# Heat capacity of reaction from SiO₂/HF equilibrium constants at 298 K and 600 K

## Data and question

The reaction is the etching of a silicon dioxide film by hydrogen fluoride,

$$\mathrm{SiO_2(s)+4\,HF(g)\rightleftharpoons SiF_4(g)+2\,H_2O(g)} .$$

I take the gases as ideal and the solid as pure, with activity 1, and assume that it stays in one phase over the whole temperature range. The standard pressure is $p^\circ=1$ bar. All reaction quantities refer to one mole of the reaction as written, and $K$ is the dimensionless equilibrium constant.

The values below are made for the exercise, in the form in which a free-energy calculation would deliver them. They describe a model of the etching reaction.

| Quantity | Value | Rounding limit |
|---|---|---|
| $\Delta H_0$ at $T_0$ = 298 K | −98.7 kJ/mol | 0.05 kJ/mol |
| $\ln K_0$ at $T_0$ = 298 K | 31.46 | 0.005 |
| $\ln K_1$ at $T_1$ = 450 K | 17.82 | 0.005 |
| $\ln K_2$ at $T_2$ = 600 K | 10.92 | 0.005 |

Rounding is the one source of error I admit: each true value lies within its limit of the tabulated one. Temperatures and the gas constant $R$ count as error-free.

I want three things:

1. the entropy of reaction $\Delta S_0$ at $T_0$;
2. the heat capacity of reaction $\Delta C_p$, if it is constant;
3. the smallest limit $C_m$ on $|\Delta C_p|$ that the data at $T_0$ and $T_2$ allow, if it is not constant.

## What the constant-enthalpy extrapolation leaves out

Holding the enthalpy and entropy at their $T_0$ values gives

$$\ln K_{\rm ext}(T)=\ln K_0+\frac{\Delta H_0}{R}\left(\frac1{T_0}-\frac1T\right).$$

The van 't Hoff equation, $d\ln K/dT=\Delta H(T)/(RT^2)$, uses the full enthalpy $\Delta H(s)=\Delta H_0+\int_{T_0}^{s}\Delta C_p(r)\,dr$. I define the deviation as $D=\ln K-\ln K_{\rm ext}$. Integrating and exchanging the order of the two integrations gives

$$D(T)=\frac1R\int_{T_0}^{T}\frac{ds}{s^2}\int_{T_0}^{s}\Delta C_p(r)\,dr=\frac1R\int_{T_0}^{T}\Delta C_p(r)\left(\frac1r-\frac1T\right)dr .$$

For $T>T_0$ the weight $1/r-1/T$ is positive on $T_0\le r<T$. Its integral is

$$g(T)=\int_{T_0}^{T}\left(\frac1r-\frac1T\right)dr=\ln\frac{T}{T_0}-1+\frac{T_0}{T}.$$

If $|\Delta C_p|\le C_m$ throughout the interval, then

$$|D(T)|\le\frac{C_m}{R}\,g(T)=\frac{C_m}{R}\left[\ln\frac{T}{T_0}-1+\frac{T_0}{T}\right].$$

For $T<T_0$ the weight and the direction of integration both change sign, so the same bound holds.

A constant $\Delta C_p=+C_m$ or $-C_m$ turns the inequality into an equality, so no smaller factor can replace $g$. Conversely, suppose $\Delta C_p$ is continuous and $D=-C_m g/R$. Then the weighted integral of the non-negative function $C_m+\Delta C_p$ vanishes. Hence $\Delta C_p=-C_m$ on the whole interval. The positive sign follows in the same way.

With $u=1-T_0/T$ and $T>T_0$, the function becomes

$$g=-\ln(1-u)-u=\frac{u^2}{2}+\frac{u^3}{3}+\frac{u^4}{4}+\dots$$

Near $T_0$ this gives $g\simeq (T-T_0)^2/(2T_0^2)$: the bound is quadratic in the temperature step. The series also shows that both $g$ and $g/u$ increase with $T$ above $T_0$. I need both facts for the errors.

## Turning the bound around

The data fix $D$ at each upper temperature:

$$D_i=\ln K_i-\ln K_0-\frac{\Delta H_0\,u_i}{RT_0},\qquad i=1,2 .$$

I define

$$c_i=\frac{R\,D_i}{g_i}.$$

By the integral for $D$, this is the average of $\Delta C_p$ between $T_0$ and $T_i$ with weight $1/r-1/T_i$. If $\Delta C_p$ is constant, $c_i$ is its value. If it varies, the bound still demands $C_m\ge|c_i|$. One number therefore serves both readings of the problem.

## How the rounding errors carry through

Write $\delta_0,\delta_1,\delta_2$ for the errors of the three logarithms and $\delta_H$ for that of $\Delta H_0$. Since $c_i$ is linear in the data,

$$\delta c_i=\frac{1}{g_i}\left[R(\delta_i-\delta_0)-\frac{u_i}{T_0}\,\delta_H\right].$$

Let $e_K$ and $e_H$ be the rounding limits. The largest possible error is reached when all terms have the same sign:

$$e_i=\frac{1}{g_i}\left[2Re_K+\frac{u_i}{T_0}\,e_H\right].$$

This is a worst-case limit, so it needs no assumption about the statistics or independence of the errors.

Because $g$ and $g/u$ increase with $T$, both terms of $e_i$ shrink as the upper temperature rises. Close to $T_0$ they behave as

$$e\simeq\frac{4Re_K T_0^2}{(T-T_0)^2}+\frac{2e_H}{T-T_0}.$$

Halving a small temperature step thus quadruples the contribution of the logarithms and doubles that of the enthalpy.

For the entropy, $\ln K_0=-\Delta H_0/(RT_0)+\Delta S_0/R$ gives

$$\Delta S_0=R\ln K_0+\frac{\Delta H_0}{T_0},\qquad e_S=Re_K+\frac{e_H}{T_0}.$$

## Numbers

The entropy comes out as $\Delta S_0$ = -69.6 J/(mol K), with a limit of 0.2 J/(mol K) either way.

For the heat capacity I evaluate both upper temperatures:

| Quantity | $T_1$ = 450 K | $T_2$ = 600 K |
|---|---|---|
| $g_i$ | 0.0744 | 0.197 |
| $D_i$ | −0.185 | −0.490 |
| $c_i$ in J/(mol K) | −20.6 | −20.7 |
| $e_i$ in J/(mol K) | 1.88 | 0.853 |

The reading at $T_2$ has the narrower limits, as the derivation requires. **For the constant model I therefore adopt $\Delta C_p$ = -20.7 ± 0.9 J/(mol K).**

The reading at $T_1$ did not enter this value, so it can test it. With the adopted $\Delta C_p$ and the tabulated data at $T_0$, the model gives $\ln K_1$ = 17.819. This agrees with the reading of 17.82 within its rounding limit. A constant $\Delta C_p$ is compatible with all four data.

The plot below shows the deviation $D$ from the constant-enthalpy extrapolation for the adopted $\Delta C_p$ = -20.7 J/(mol K), with $\Delta H_0$ and $\ln K_0$ held at their tabulated values. The curve starts out nearly flat close to $T_0$ and then falls away from zero. It meets the reading at $T_2$ by construction, and the reading at $T_1$, which was not used for it, lies on it as well.

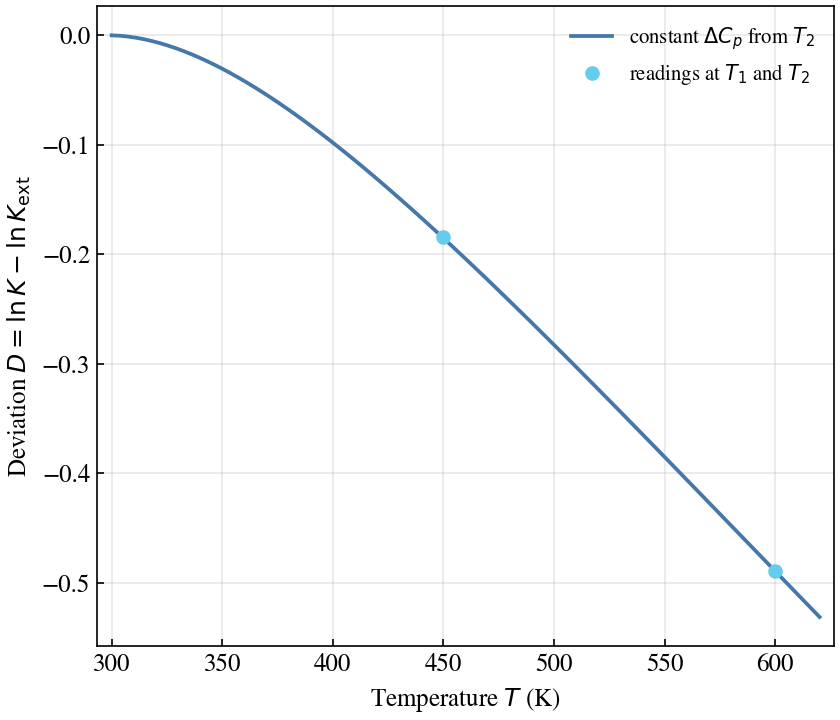

Without constancy, I use the weakest demand that rounding permits:

$$C_m\ge |c_2|-e_2 .$$

**This gives $C_m$ ≥ 19.9 J/(mol K).** Any heat-capacity profile that stays below this magnitude throughout the interval contradicts the data at $T_0$ and $T_2$. For those data the limit is sharp: a constant negative $\Delta C_p$ of this magnitude reproduces them when the rounding errors take their extreme values. Adding the reading at $T_1$ cannot lower the limit, because a further condition removes profiles and adds none.

## Do the data prove that $\Delta C_p$ is constant?

Compatibility is weaker than proof, so I let $\Delta C_p$ vary linearly with temperature. The weighted average of a linear function is its value at the centroid of the weight,

$$\bar s_i=\frac1{g_i}\int_{T_0}^{T_i}r\left(\frac1r-\frac1{T_i}\right)dr=\frac{(T_i-T_0)^2}{2T_i\,g_i}.$$

The two readings therefore report $\Delta C_p$ at $\bar s_1$ = 345 K and $\bar s_2$ = 387 K. The slope is

$$b=\frac{c_2-c_1}{\bar s_2-\bar s_1}.$$

Adding $e_1$ and $e_2$ would overstate the error of the difference, because $\delta_0$ and $\delta_H$ enter both averages. Collecting each error once gives

$$\delta(c_2-c_1)=\frac{R\delta_2}{g_2}-\frac{R\delta_1}{g_1}+R\delta_0\left(\frac1{g_1}-\frac1{g_2}\right)+\frac{\delta_H}{T_0}\left(\frac{u_1}{g_1}-\frac{u_2}{g_2}\right).$$

Both brackets are positive, since $g$ and $g/u$ increase with $T$. In the sum of the absolute terms, the two contributions with $1/g_2$ cancel, and the limit is

$$e_{21}=\frac{2Re_K}{g_1}+\frac{e_H}{T_0}\left(\frac{u_1}{g_1}-\frac{u_2}{g_2}\right).$$

It amounts to 1.45 J/(mol K), against 2.73 J/(mol K) for the plain sum $e_1+e_2$.

Multiplied up to the full interval, the change $b(T_2-T_0)$ is -0.6 ± 10.5 J/(mol K). Zero lies inside these limits, and so do changes of either sign. The data are compatible with a constant $\Delta C_p$ but do not establish it. The lower limit on $C_m$ stands in either case, because its derivation made no use of constancy.

## Consequence for the etching limit

The deviation at $T_2$ is negative, so the constant-enthalpy extrapolation overestimates $K$. The factor is

$$\frac{K_{\rm ext}}{K}=e^{-D_2},$$

which equals 1.63. The error limit of $D_2$ is $g_2e_2/R$, so rounding confines the factor to the range from 1.60 to 1.66.

At fixed partial pressures of SiF₄ and H₂O, etching and deposition balance at

$$p_{\rm HF}=p^\circ\left[\frac{(p_{\rm SiF_4}/p^\circ)(p_{\rm H_2O}/p^\circ)^2}{K}\right]^{1/4}.$$

Etching requires an HF pressure above this value. The correct threshold exceeds the extrapolated one by the factor $e^{-D_2/4}$, or 1.13. In this model, an HF pressure between the two thresholds would be predicted to etch the film at 600 K, whereas the equilibrium favours deposition of SiO₂.